# Breakdown order and instant stack failure in a voltage ramp

**Question.** A gate stack of two dielectric layers is ramped until it conducts. Which layer fails first, at what voltage, and does the other layer fail at that same voltage or survive to a higher one?

## 1. Premises and conventions

Layer 1 is the interlayer, layer 2 the high-k film. Layer $i$ has thickness $t_i$, relative permittivity $k_i$ and breakdown field $E_{b i}$, all positive. $V$ is the voltage across the two layers together. Voltage drops in the semiconductor and the gate, and work-function differences, are not part of $V$. Fields are counted positive in the direction of the applied drop.

- **P1. Geometry.** The layers are planar and laterally uniform, and edge fields are left out. Each intact layer has a uniform normal field $E_i$.
- **P2. Capacitive division.** Both layers are linear dielectrics with constant $k_i$. While both are intact, there is no free charge in them or at their common interface.
- **P3. Ramp.** $V$ rises continuously from zero, without upper limit. The source holds $V$ at its momentary value while a layer fails.
- **P4. Sharp breakdown.** An intact layer fails when its field reaches $E_{b i}$. It does not fail below that field, however long it waits. Failure is permanent.
- **P5. Complete short.** A failed layer becomes an equipotential over the whole area considered, so its voltage drop is zero. The intact layer stays free of space charge.
- **P6. Fast redistribution.** After a failure, the field in the intact layer moves monotonically to its new static value, before $V$ has changed. There is no overshoot.

"At once" means at the same value of $V$. Three ratios decide the order of failure and whether both layers fail at once:

$$r=\frac{E_{b1}}{E_{b2}},\qquad \kappa=\frac{k_2}{k_1},\qquad \tau=\frac{t_1}{t_2}.$$

## 2. Fields in the intact stack

By P2, Gauss's law at the uncharged interface makes the normal displacement continuous:

$$k_1E_1=k_2E_2. \tag{1}$$

By P1, the drops add up to the applied voltage:

$$E_1t_1+E_2t_2=V. \tag{2}$$

Insert $E_2=E_1k_1/k_2$ from (1) into (2):

$$E_1\left(t_1+t_2\frac{k_1}{k_2}\right)=V .$$

Hence

$$E_1=\frac{V}{t_1+t_2k_1/k_2},\qquad E_2=\frac{k_1}{k_2}E_1=\frac{V}{t_2+t_1k_2/k_1}. \tag{3}$$

Both fields are proportional to $V$. Their ratio $E_1/E_2=\kappa$ is fixed by the permittivities and does not depend on the thicknesses.

## 3. Which layer fails first

Let $V_i$ be the voltage at which layer $i$ would reach its breakdown field if the stack were still intact. Setting $E_i=E_{b i}$ in (3) gives

$$V_1=E_{b1}\left(t_1+t_2\frac{k_1}{k_2}\right),\qquad V_2=E_{b2}\left(t_2+t_1\frac{k_2}{k_1}\right). \tag{4}$$

The ramp meets the smaller of the two first. To compare them, take $k_2/k_1$ out of the second bracket:

$$V_2=E_{b2}\frac{k_2}{k_1}\left(t_1+t_2\frac{k_1}{k_2}\right).$$

The bracket is now the same as in $V_1$ and is positive, so it cancels in the quotient:

$$\frac{V_1}{V_2}=\frac{E_{b1}k_1}{E_{b2}k_2}=\frac{r}{\kappa}. \tag{5}$$

Therefore:

- $r<\kappa$: the interlayer fails first, at $V_1$.
- $r>\kappa$: the high-k film fails first, at $V_2$.
- $r=\kappa$: both reach breakdown at the same voltage.

Equivalently, the layer with the smaller product $k_iE_{b i}$ fails first. This product, times $\varepsilon_0$, is the displacement that the layer can carry, and by (1) both layers carry the same displacement. The thicknesses set the voltage of the first failure, but not the order.

## 4. What the surviving layer sees

Take $r<\kappa$. Just before the first failure, $E_1=E_{b1}$, and by (1)

$$E_2^{-}=\frac{k_1}{k_2}E_{b1}=\frac{r}{\kappa}E_{b2}<E_{b2}. \tag{6}$$

The high-k film is intact at this moment. After the failure, the interlayer drop is zero by P5. The source still holds $V=V_1$ by P3, so the whole voltage lies across layer 2:

$$E_2^{+}=\frac{V_1}{t_2}=E_{b1}\left(\frac{t_1}{t_2}+\frac{k_1}{k_2}\right). \tag{7}$$

Divide (7) by (6):

$$\frac{E_2^{+}}{E_2^{-}}=\frac{k_2}{k_1}\left(\frac{t_1}{t_2}+\frac{k_1}{k_2}\right)=1+\kappa\tau. \tag{8}$$

The field in the high-k film jumps up by the factor $1+\kappa\tau$, which is larger than one. A thicker interlayer, relative to the high-k film, gives a larger jump, because it hands over a larger share of the voltage.

## 5. Instant failure or survival

By P4 and P6, the high-k film fails during this jump if and only if $E_2^{+}\ge E_{b2}$. Multiplying by $t_2$ and using (7) gives the criterion

$$\boxed{E_{b1}\left(t_1+t_2\frac{k_1}{k_2}\right)\ge E_{b2}t_2\quad\Longleftrightarrow\quad\text{the high-k film fails at once}}\tag{9}$$

for $r<\kappa$. The stack then fails in a single event at $V_1$.

If (9) is not met, then $E_2^{+}<E_{b2}$. Since the field approaches $E_2^{+}$ without overshoot, the film survives the jump. From there on, $E_2=V/t_2$ rises with the ramp, and it reaches $E_{b2}$ at

$$V=E_{b2}t_2. \tag{10}$$

This voltage is larger than $V_1$, since (9) failed. The ramp thus shows two separate events, at $V_1$ and at $E_{b2}t_2$.

**In ratios.** Divide (9) by $E_{b2}t_2$:

$$r\left(\tau+\frac1\kappa\right)\ge1\quad\Longleftrightarrow\quad r\ge\frac{\kappa}{1+\kappa\tau}. \tag{11}$$

The bound on the right is smaller than $\kappa$, because $\kappa\tau>0$. So there is a range of $r$ in which the interlayer fails first and takes the high-k film with it.

**In thickness.** For fixed fields and permittivities, collect the terms of (9) in $t_2$:

$$E_{b1}t_1\ge t_2\left(E_{b2}-E_{b1}\frac{k_1}{k_2}\right).$$

The bracket is positive by (6). Dividing by it keeps the direction of the inequality:

$$t_2\le t_2^{*}=\frac{E_{b1}t_1}{E_{b2}-E_{b1}k_1/k_2}=\frac{t_1}{1/r-1/\kappa}. \tag{12}$$

A high-k film up to $t_2^{*}$ fails together with the interlayer. A thicker one survives the first event.

## 6. The opposite order

Take $r>\kappa$. The high-k film fails first, at $V_2$. The interlayer then carries the field $V_2/t_1$, and it fails at once if and only if

$$E_{b2}\left(t_2+t_1\frac{k_2}{k_1}\right)\ge E_{b1}t_1. \tag{13}$$

Dividing by $E_{b2}t_1$ turns this into

$$r\le\kappa+\frac1\tau. \tag{14}$$

If (14) is not met, the interlayer survives until $V=E_{b1}t_1$.

At $r=\kappa$, equations (4) give $V_1=V_2=E_{b1}t_1+E_{b2}t_2$, and both layers fail there. Together with (11) and (14), this covers every positive $r$:

| Range of $r=E_{b1}/E_{b2}$ | First to fail | First event at | Stack fails at |
|---|---|---|---|
| $r<\kappa/(1+\kappa\tau)$ | interlayer | $V_1$ | $E_{b2}t_2$ |
| $\kappa/(1+\kappa\tau)\le r<\kappa$ | interlayer | $V_1$ | $V_1$ |
| $r=\kappa$ | both together | $V_1=V_2$ | $V_1=V_2$ |
| $\kappa<r\le\kappa+1/\tau$ | high-k film | $V_2$ | $V_2$ |
| $r>\kappa+1/\tau$ | high-k film | $V_2$ | $E_{b1}t_1$ |

**Instant stack failure** therefore occurs if and only if

$$\frac{\kappa}{1+\kappa\tau}\le r\le\kappa+\frac1\tau. \tag{15}$$

**Symmetry check.** Exchanging the layer labels replaces $r,\kappa,\tau$ by their reciprocals. The lower bound in (15) then reads

$$\frac1r\ge\frac{1/\kappa}{1+1/(\kappa\tau)}=\frac{\tau}{1+\kappa\tau},$$

and its reciprocal is $r\le\kappa+1/\tau$, the upper bound.

## 7. One formula for the stack

Let $V_f$ be the voltage at which both layers have failed. The table can be condensed into

$$V_f=\max\left[E_{b1}t_1,\;E_{b2}t_2,\;\min(V_1,V_2)\right]. \tag{16}$$

*Proof.* For $r<\kappa$, Section 5 gives $V_f=\max(V_1,E_{b2}t_2)$. By (4), $V_1>E_{b1}t_1$, so adding $E_{b1}t_1$ to the list changes nothing. For $r>\kappa$, Section 6 gives $V_f=\max(V_2,E_{b1}t_1)$, and $V_2>E_{b2}t_2$ allows the same step. For $r=\kappa$, the common value $V_1=V_2$ exceeds both single-layer terms.

**Upper bound.** The sum of the single-layer breakdown voltages bounds $V_f$:

$$V_f\le E_{b1}t_1+E_{b2}t_2. \tag{17}$$

Each single-layer term in (16) is smaller than the sum. For the remaining term with $r<\kappa$, use (4):

$$E_{b1}t_1+E_{b2}t_2-V_1=t_2\left(E_{b2}-E_{b1}\frac{k_1}{k_2}\right)>0 .$$

The case $r>\kappa$ follows by exchanging the labels. Equality in (17) holds if and only if $r=\kappa$, that is, $k_1E_{b1}=k_2E_{b2}$. The two layers then use up their strength together.

**What $V_f$ measures.** For $r<\kappa$ there are two cases:

- In a single event, $V_f=V_1$. It contains $E_{b1}$ but not $E_{b2}$. The ramp then gives the bound $E_{b2}\le V_f/t_2$ for the high-k film, not its value.
- In two events, the second voltage gives $E_{b2}=V_f/t_2$, and the first gives $E_{b1}$ through (4).

## 8. Where the premises on source and short enter

**Source.** Take $r<\kappa$. Just before the first failure, the charge per area on the electrode next to layer 2 has magnitude $\varepsilon_0k_1E_{b1}$. After it, with $V_1$ held, the magnitude is $\varepsilon_0k_2V_1/t_2$. The source must supply the difference:

$$\Delta\sigma=\varepsilon_0k_2E_{b1}\left(\frac{t_1}{t_2}+\frac{k_1}{k_2}\right)-\varepsilon_0k_1E_{b1}=\varepsilon_0k_2E_{b1}\frac{t_1}{t_2}. \tag{18}$$

Suppose instead that the source is disconnected at the moment of failure, so that this charge cannot flow. Gauss's law then keeps the displacement in layer 2 unchanged. Its field stays at $E_2^{-}<E_{b2}$, and the film survives. Instant failure for $r<\kappa$ thus rests on charge delivered by the source.

**Short.** Replace P5 by a failed interlayer that keeps a constant drop $u$, with $0\le u<V_1$. The high-k field is then $(V-u)/t_2$. For $r<\kappa$, the high-k film fails at once if and only if

$$V_1-u\ge E_{b2}t_2, \tag{19}$$

and otherwise at $V=E_{b2}t_2+u$. Setting $u=0$ recovers (9) and (10). A residual drop narrows the range of instant failure.

## 9. Illustration: 1.5 nm SiON with 5 nm ZrO₂

The model stack has an interlayer of 1.5 nm and a high-k film of 5 nm, the thicknesses of the SiON and ZrO₂ layers. The other parameters are assumed:

| Assumed parameter | Interlayer | High-k film |
|---|---|---|
| relative permittivity | 5 | 25 |
| breakdown field (V/nm) | 1.2 | 0.4 |

The results below belong to this model, not to measured films.

**Order.** The ratios are $r=$ 3 and $\kappa=$ 5. Since $r<\kappa$, the interlayer fails first. By (4), this happens at $V_1=$ 3 V. The high-k film in the intact stack would have needed $V_2=$ 5 V.

**Jump.** Just before the failure, the high-k field is 0.240 V/nm, below its breakdown field. By (8), it is multiplied by 2.50 and would reach 0.600 V/nm, above its breakdown field.

**Verdict.** The shorted interlayer leaves $V_1$ across a film that withstands $E_{b2}t_2=$ 2 V. Criterion (9) is met, and the stack fails in a single event at $V_f=$ 3 V. The bound (17) is 3.80 V.

The first event and the failure of the stack fall on one line between the two bounds of (15) and separate on either side, where one layer outlives the other. Both voltages are plotted against $r$, which is varied through $E_{b1}$, with $E_{b2}=$ 0.4 V/nm and the thicknesses and permittivities of the model stack held fixed. At $r=\kappa$ the voltage of the first event stops rising, because beyond it the high-k film fails first.

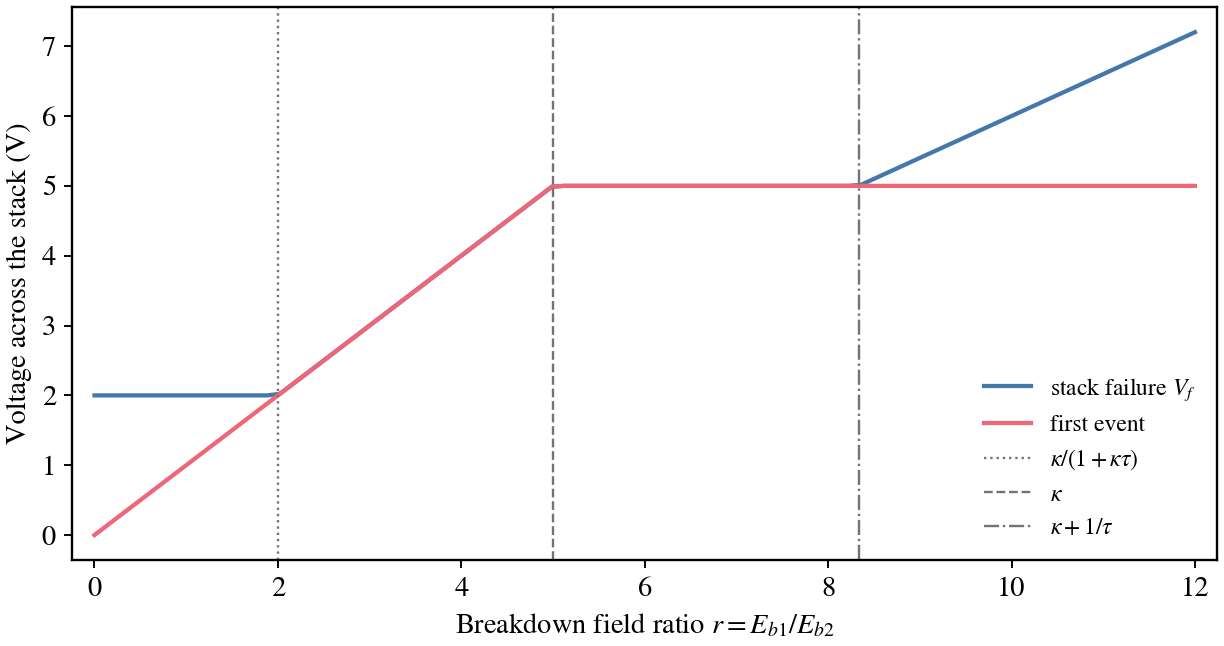

**Margins.** Each of these changes one parameter and keeps the others:

- By (15), instant failure extends from $r=$ 2 to $r=$ 8.33.
- By (12), a high-k film thicker than $t_2^{*}=$ 11.2 nm would survive the first event.
- By (9), so would a film of the given thickness with a breakdown field above 0.600 V/nm.
- By (19), so would the given film if the failed interlayer kept a drop of more than 1 V.